## Inferring two etch rates from a bevelled oxide edge

### The profile under a fast-etching layer

A densified TEOS oxide film of thickness $d$ lies on a substrate and carries a thin PECVD oxide layer, itself covered by a mask with a straight edge. Dilute HF enters through the mask opening. The model rests on these premises:

- The mask and the substrate do not etch.
- The PECVD layer has zero thickness and opens sideways under the mask at the constant rate $v_t$.
- The TEOS oxide etches isotropically at the constant rate $v_b<v_t$.
- Both processes start at a lag $t_0$ after immersion. The time since the start is $\tau=t-t_0$.

Let $x$ be the distance under the mask, measured from its edge, and $z$ the depth below the interface of the two oxides. The interface at position $p\ge 0$ is exposed at $\tau=p/v_t$. From there, isotropic etching reaches the point $(x,z)$ after a further time equal to the distance divided by $v_b$. The point is removed at the earliest arrival,

$$
\tau(x,z)=\min_{p\ge0}\left[\frac{p}{v_t}+\frac{\sqrt{(x-p)^2+z^2}}{v_b}\right].
$$

The part of the interface in the mask opening is exposed at $\tau=0$. It lies farther from a point under the mask than $p=0$ does, so it gives no earlier arrival.

The bracket is convex in $p$. Setting its derivative to zero gives

$$
\frac{x-p}{\sqrt{(x-p)^2+z^2}}=\frac{v_b}{v_t}\equiv\sin\theta ,
\qquad p=x-z\tan\theta .
$$

This minimum is admissible if $x\ge z\tan\theta$. Inserting it, with $1/v_t=\sin\theta/v_b$, yields

$$
\tau(x,z)=\frac{(x-z\tan\theta)\sin\theta}{v_b}+\frac{z}{v_b\cos\theta}
=\frac{x\sin\theta+z\cos\theta}{v_b}.
$$

At fixed $\tau$ this is a straight line with $dz/dx=-\tan\theta$. The film therefore has a bevel at the angle $\theta$ to the substrate, with $\sin\theta=v_b/v_t$. For $x<z\tan\theta$ the minimum lies at $p=0$, and the front is a circular arc of radius $v_b\tau$ about the mask edge.

The bevel meets the interface at $x_{\rm top}$ and the substrate at $x_{\rm foot}$:

$$
x_{\rm top}=v_t(t-t_0),\qquad
x_{\rm foot}=v_t(t-t_0)-w,\qquad w=d\cot\theta .
$$

The second expression holds once the straight part reaches the substrate, which requires $x_{\rm foot}\ge d\tan\theta$.

### Problem

Five pieces of one wafer are etched for different times and cleaved across the mask edge. The following readings were made for this exercise and rounded to whole nanometres.

| $t$ (s) | $x_{\rm top}$ (nm) | $x_{\rm foot}$ (nm) |
|---:|---:|---:|
| 1440 | 408 | 118 |
| 1800 | 510 | 232 |
| 2160 | 622 | 339 |
| 2520 | 733 | 441 |
| 2880 | 834 | 555 |

Each position has an independent error of zero mean and standard deviation $\sigma=$ 4 nm, rounding included. A separate measurement gives $d=$ 120 nm with standard error $\sigma_d=$ 2 nm. The times are taken as free of error. Find $v_t$, $v_b$, $\theta$ and $t_0$, with their standard errors.

### Solution

**What the data determine.** The width $w$ depends on the two rates through their ratio. Multiplying both rates by one factor leaves it unchanged, so widths and thickness fix $\theta$ but neither rate. The motion of the edges in time supplies $v_t$, and then $v_b=v_t\sin\theta$.

**Least squares.** Write $x_i$ and $y_i$ for the top and foot readings, $n=5$ for the number of times, and $u_i=t_i-\bar t$, so that $\sum u_i=0$. The model consists of two parallel lines. Minimise

$$
Q=\sum_i\left[(x_i-a-v_tu_i)^2+(y_i-b-v_tu_i)^2\right]
$$

with respect to $a$, $b$ and $v_t$. The conditions $\partial Q/\partial a=\partial Q/\partial b=\partial Q/\partial v_t=0$ give

$$
a=\bar x,\qquad b=\bar y,\qquad
v_t=\frac{\sum_i u_i(x_i+y_i)}{2S},\qquad S=\sum_i u_i^2 .
$$

Since $a=v_t(\bar t-t_0)$ and $a-b=w$, the remaining parameters are

$$
w=\bar x-\bar y,\qquad \tan\theta=\frac dw,\qquad
v_b=\frac{v_t\,d}{\sqrt{d^2+w^2}},\qquad t_0=\bar t-\frac{\bar x}{v_t}.
$$

The readings give $\bar x=$ 621.4 nm, $\bar y=$ 337.0 nm and $w=$ 284.4 nm. The slope is $v_t=$ 0.300 nm/s.

Do the top and the foot of the bevel advance at the same constant rate, as the model requires? The plot shows both sets of readings against the etch time $t$, together with the two fitted lines, drawn with the values of $\bar x$, $\bar y$ and $v_t$ just found. The readings lie close to the parallel lines, whose constant vertical separation is the width $w=$ 284.4 nm.

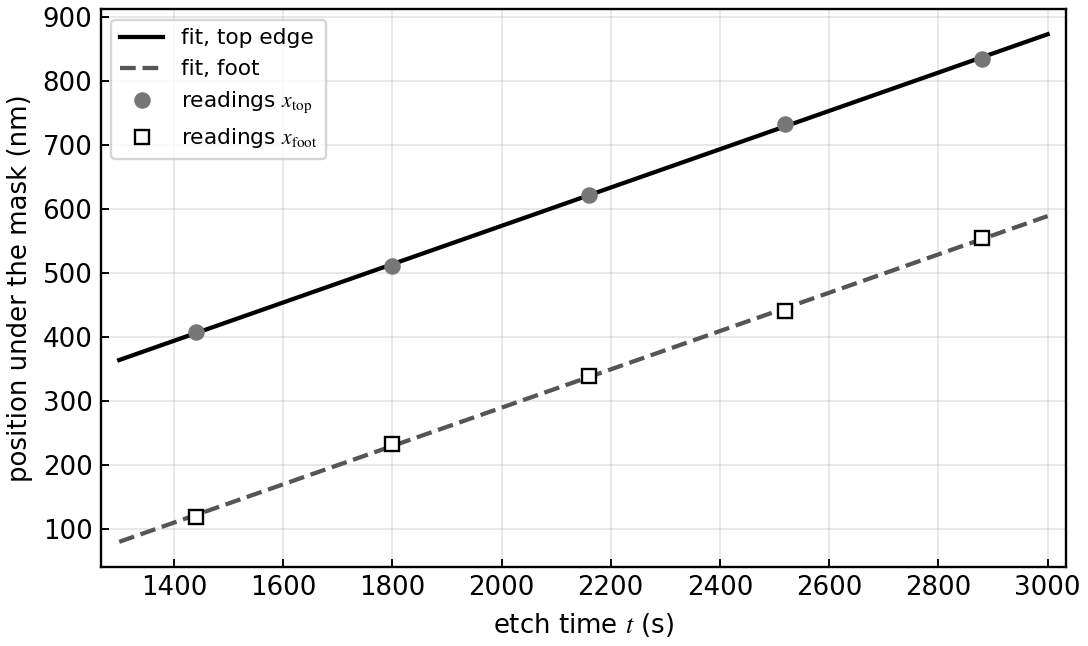

**Checks on the premises.** The smallest foot reading, 118 nm, exceeds $d\tan\theta=$ 50.6 nm, so the straight-bevel formula applies to the table. For a linear model with $2n$ readings and three fitted parameters, the expectation of $Q_{\min}$ is $(2n-3)\sigma^2$. The data give $\sqrt{Q_{\min}/(2n-3)}=$ 3.5 nm, which is below the stated $\sigma$. The scatter thus gives no reason to enlarge the reading error.

### How the errors carry through

The slope and the width are linear in the readings. Their variances follow from the coefficients:

$$
\sigma_{v_t}^2=\frac{\sigma^2}{2S},\qquad
\sigma_w^2=\frac{2\sigma^2}{n},\qquad
\operatorname{Cov}(v_t,w)=\frac{\sigma^2}{2Sn}\sum_i(u_i-u_i)=0 .
$$

The errors of $v_t$ and $w$ can therefore be added in quadrature, although both come from the same readings.

To first order in the errors, differentiating $\tan\theta=d/w$ gives

$$
\delta\theta=\sin\theta\cos\theta\left(\frac{\delta d}{d}-\frac{\delta w}{w}\right).
$$

With $\delta v_b/v_b=\delta v_t/v_t+\cot\theta\,\delta\theta$, this becomes

$$
\frac{\delta v_b}{v_b}=\frac{\delta v_t}{v_t}
+\cos^2\theta\left(\frac{\delta d}{d}-\frac{\delta w}{w}\right).
$$

Hence

$$
\left(\frac{\sigma_{v_b}}{v_b}\right)^2=
\left(\frac{\sigma_{v_t}}{v_t}\right)^2+
\cos^4\theta\left[\left(\frac{\sigma_d}{d}\right)^2+
\left(\frac{\sigma_w}{w}\right)^2\right].
$$

The three contributions to $\sigma_{v_b}/v_b$ are 0.83 % from the slope, 1.4 % from the thickness and 0.76 % from the width. The thickness contributes most.

For the lag, $\operatorname{Cov}(v_t,\bar x)=\sigma^2\sum u_i/(2Sn)=0$, so

$$
\sigma_{t_0}^2=\frac{\sigma^2}{n v_t^2}+\frac{\bar x^2}{v_t^4}\,\frac{\sigma^2}{2S}.
$$

The second term is the larger one here: the lag is an extrapolation from $\bar t$ back to $x_{\rm top}=0$, and the slope error grows with that distance.

| Parameter | Estimate | Standard error |
|:---|---:|---:|
| $v_t$ (nm/s) | 0.2997 | 0.0025 |
| $v_b$ (nm/s) | 0.1165 | 0.0021 |
| $\theta$ (degrees) | 22.9 | 0.4 |
| $t_0$ (s) | 87 | 18 |

**Systematic errors of position.** Two errors shared by all position readings act differently from the random ones.

- If the mask edge is misplaced so that every reading is too large by $\epsilon$, then $v_t$, $w$, $\theta$ and $v_b$ are unchanged, while $t_0$ shifts by $-\epsilon/v_t$.
- If the lateral scale is wrong by a small relative amount $\eta$, then $\delta v_t/v_t=\delta w/w=\eta$. With $d$ measured separately, the error of the film rate is

$$
\frac{\delta v_b}{v_b}=\eta-\eta\cos^2\theta=\eta\sin^2\theta .
$$

For the present bevel $\sin^2\theta=$ 0.15. A scale error thus enters $v_b$ reduced by this factor, while it enters $v_t$ in full. The lag is unaffected, because $\bar x$ and $v_t$ change in the same proportion.